\section*{Reciprocity and signal-to-noise: a cold coil around a warm sample}

A coil at temperature $T_c$ surrounds one litre of salted water at temperature $T_s$, and the protons precess at $f_0=\omega_0/2\pi$ in the Earth's field. The task is to find the signal-to-noise ratio (SNR) at the start of the free precession, after a perfect $90^\circ$ pulse.

\subsection*{Conventions and model}

SNR means rms signal voltage divided by rms noise voltage, in SI units, with a one-sided bandwidth $\Delta f$. $B_1$ is the amplitude of the linearly oscillating field that a coil current of amplitude $i$ produces. The ratio $B_1/i$ is taken as uniform over the sample and perpendicular to the static field. The sample is a sphere, and the amplifier adds no noise.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Status \\ \hline
frequency $f_0$ & 2 kHz & given \\
sample volume $V$ & 1 litre & given \\
coil temperature $T_c$ & 10 K & given \\
sample temperature $T_s$ & 300 K & given \\
bandwidth $\Delta f$ & 100 Hz & given \\
coil field per current $B_1/i$ & 10 mT/A & assumed \\
coil resistance $R_c$ at $T_c$ and $f_0$ & 0.1 $\Omega$ & assumed \\
sample conductivity $\sigma$ & 1 S/m & assumed \\
proton density $N$ & 70 nm$^{-3}$ & assumed \\
gyromagnetic ratio $\gamma$ & 270 rad $\mu$s$^{-1}$ T$^{-1}$ & assumed
\end{tabular}
\end{center}

\textbf{Signal.} Replace a magnetic moment $\mathbf m$ by a small loop of area $\mathbf A$ carrying current $I$, so that $\mathbf m=I\mathbf A$. The mutual inductance of loop and coil is the same in both directions. A coil current $i$ sends the flux $\mathbf B_1\cdot\mathbf A$ through the loop, so the loop sends the flux $(\mathbf B_1/i)\cdot\mathbf m$ through the coil. Summing over the sample and applying Faraday's law gives the reciprocity principle:
\begin{equation}
\mathcal E=-\frac{d}{dt}\int \frac{\mathbf B_1}{i}\cdot\mathbf M\,dV .
\label{eq:recip}
\end{equation}
The component of $\mathbf M$ along $\mathbf B_1$ is $M_0\cos\omega_0t$, so the peak voltage is
\begin{equation}
\mathcal E_0=\omega_0\,\frac{B_1}{i}\,M_0V,\qquad
M_0=\frac{N\gamma\hbar^2\omega_0}{4kT_s}.
\label{eq:peak}
\end{equation}
The expression for $M_0$ is the equilibrium magnetisation of spins $\tfrac12$ to first order in $\hbar\omega_0/kT_s$. The model gives $M_0=$ 159 nA/m and $\mathcal E_0=$ 20.0 nV.

\textbf{Sample resistance.} Let the sample carry conduction current alone, and drop the field of its eddy currents. Faraday's law on a circle of radius $r\sin\theta$ about the $B_1$ axis gives the electric field amplitude $E=\tfrac12\omega_0B_1r\sin\theta$. The mean dissipated power in a sphere of radius $b$ is
\begin{equation}
P=\frac{\sigma}{2}\int E^2\,dV=\frac{\pi\sigma\omega_0^2B_1^2b^5}{15}.
\end{equation}
Setting $P=\tfrac12 i^2R_s$ defines a resistance in series with $R_c$:
\begin{equation}
R_s=\frac{2\pi\sigma\omega_0^2}{15}\left(\frac{B_1}{i}\right)^2b^5 .
\label{eq:rs}
\end{equation}
Here $b=\bigl(\tfrac{3}{4\pi}V\bigr)^{1/3}=$ 6.20 cm and $R_s=$ 6.08 m$\Omega$.

\subsection*{Wrong attempt (do not use)}

The total series resistance is $R_c+R_s$. The probe is cold, so this resistance is put at $T_c$, and Nyquist's law is written as
\begin{equation}
\overline{e^2}=4kT_c\,(R_c+R_s)\,\Delta f \qquad\textbf{(wrong)} .
\label{eq:wrongnoise}
\end{equation}
The rms signal is $\mathcal E_0/\sqrt2$, hence
\begin{equation}
\mathrm{SNR}_{\rm wrong}=\frac{\omega_0(B_1/i)M_0V}{\sqrt{8kT_c(R_c+R_s)\Delta f}}
\qquad\textbf{(wrong)} .
\label{eq:wrongsnr}
\end{equation}
The wrong answer is $\mathrm{SNR}_{\rm wrong}=$ 185.

\subsection*{The symptom}

Imagine a lossless coil with the same $B_1/i$. The one resistance left is $R_s$, and it belongs to water at $T_s$. Nyquist's law then gives
\begin{equation}
\mathrm{SNR}_{\rm max}=\frac{\mathcal E_0}{\sqrt{8kT_sR_s\Delta f}} ,
\label{eq:ceiling}
\end{equation}
which is 141 here. Restoring the coil resistance leaves $\mathcal E_0$ unchanged and adds an independent noise source, so the SNR must fall below this ceiling. The attempt lies above it: 185 against 141.

The limit $T_c\to0$ shows the same fault. Equation (\ref{eq:wrongnoise}) then predicts no noise at all, although the water is still warm and still dissipates.

\subsection*{The faulty line}

The fault is in equation (\ref{eq:wrongnoise}). Resistances in series add, but the temperature in Nyquist's law is that of the body in which the power is dissipated. The power $\tfrac12i^2R_c$ heats the winding, and $\tfrac12i^2R_s$ heats the water. Cooling the winding does not change the temperature that belongs to $R_s$.

\subsection*{Mended derivation}

Give each resistance its own noise voltage, $e_c$ and $e_s$. The two bodies fluctuate independently, so $\overline{e_ce_s}=0$ and the mean squares add. With the classical form of Nyquist's law, which requires $hf_0\ll kT_c$,
\begin{equation}
\overline{e^2}=\overline{e_c^2}+\overline{e_s^2}
=4k\,(T_cR_c+T_sR_s)\,\Delta f .
\label{eq:noise}
\end{equation}
Dividing $\mathcal E_0/\sqrt2$ by the root of this gives
\begin{equation}
\mathrm{SNR}=\frac{\omega_0(B_1/i)M_0V}{\sqrt{8k\,(T_cR_c+T_sR_s)\,\Delta f}} .
\label{eq:snr}
\end{equation}
For $T_c=T_s=T$ and $R=R_c+R_s$ the denominator becomes $\sqrt{8kTR\,\Delta f}$. For $T_c\to0$ at fixed $R_c$, equation (\ref{eq:snr}) tends to the ceiling (\ref{eq:ceiling}), as it must.

The mended and the wrong SNR coincide at $T_c=T_s$ and separate as the coil is cooled, here with $R_c=$ 0.1 $\Omega$, $T_s=$ 300 K and $f_0=$ 2 kHz held fixed. The mended curve levels off below the ceiling, while the wrong one crosses it at $T_c=$ 17.2 K and keeps rising towards lower temperatures.

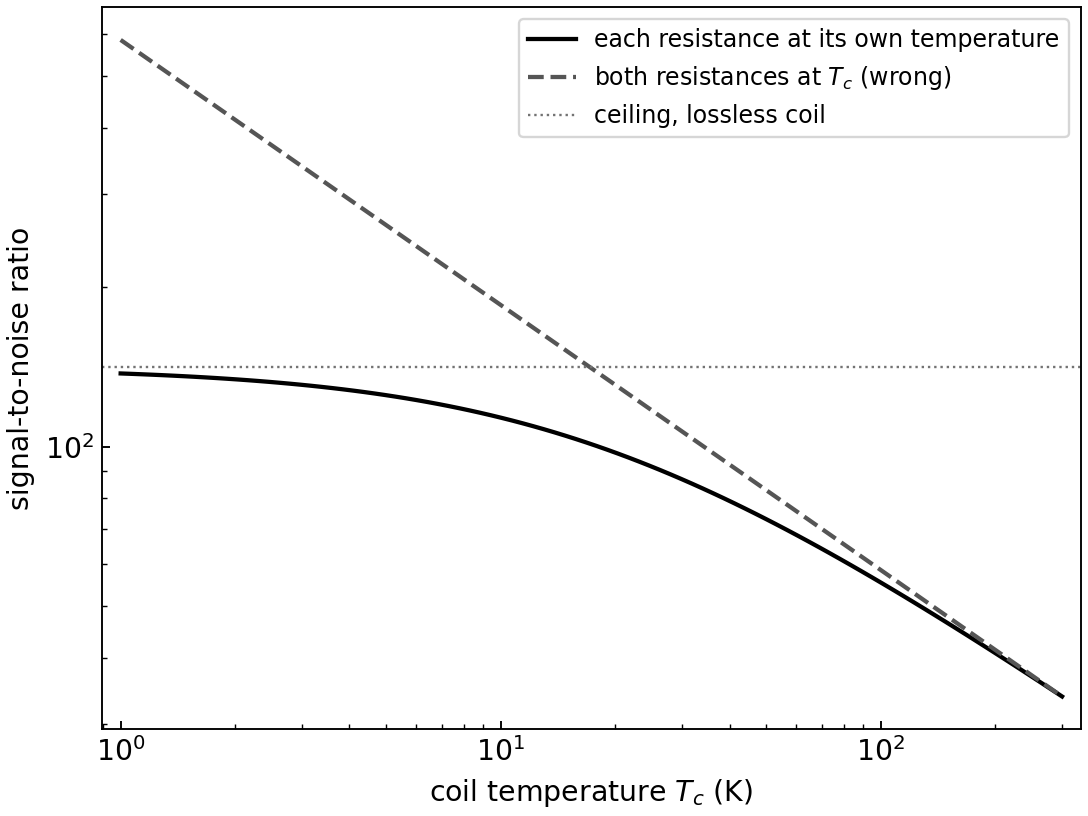

\textbf{Frequency scaling.} Keep the geometry, temperatures and bandwidth fixed, and let the skin effect set $R_c\propto\omega_0^{1/2}$. Equation (\ref{eq:peak}) gives $\mathcal E_0\propto\omega_0^2$, because $M_0$ is itself proportional to $\omega_0$. Equation (\ref{eq:rs}) gives $R_s\propto\omega_0^2$. Differentiating the logarithm of (\ref{eq:snr}) yields
\begin{equation}
\frac{d\ln\mathrm{SNR}}{d\ln\omega_0}
=\frac{\tfrac74\,T_cR_c+T_sR_s}{T_cR_c+T_sR_s} .
\label{eq:slope}
\end{equation}
Coil noise alone gives $\mathrm{SNR}\propto\omega_0^{7/4}$, and sample noise alone gives $\mathrm{SNR}\propto\omega_0$. The products $TR$ decide between these regimes, not the resistances.

\subsection*{Size of the error at 2 kHz}

The sample supplies 5.73\% of the resistance but 64.6\% of the noise power. The mended result is $\mathrm{SNR}=$ 113, below the ceiling. The attempt overstates it by the factor
\begin{equation}
\frac{\mathrm{SNR}_{\rm wrong}}{\mathrm{SNR}}
=\sqrt{\frac{T_cR_c+T_sR_s}{T_c(R_c+R_s)}} ,
\label{eq:error}
\end{equation}
which equals 1.63, an error of 63.1\%. The signal and the bandwidth cancel from this factor, so the assumed $N$ and $\gamma$ do not affect it. The assumed $R_c$, $\sigma$ and $B_1/i$ do, and the figure belongs to this model coil.

The slip also spoils the planning of a measurement. Averaging $n$ scans with independent noise multiplies the SNR by $\sqrt n$, so a target SNR takes 2.66 times as many scans as the attempt predicts.

With skin-effect scaling of $R_c$, the local exponent (\ref{eq:slope}) is 1.27. Using $T_c$ for both resistances would give 1.71.

Putting both resistances at $T_s$ is the same slip in the other direction. With $R_c$ unchanged it gives an SNR of 33.8, which is too low. Each resistance needs the temperature of its own body.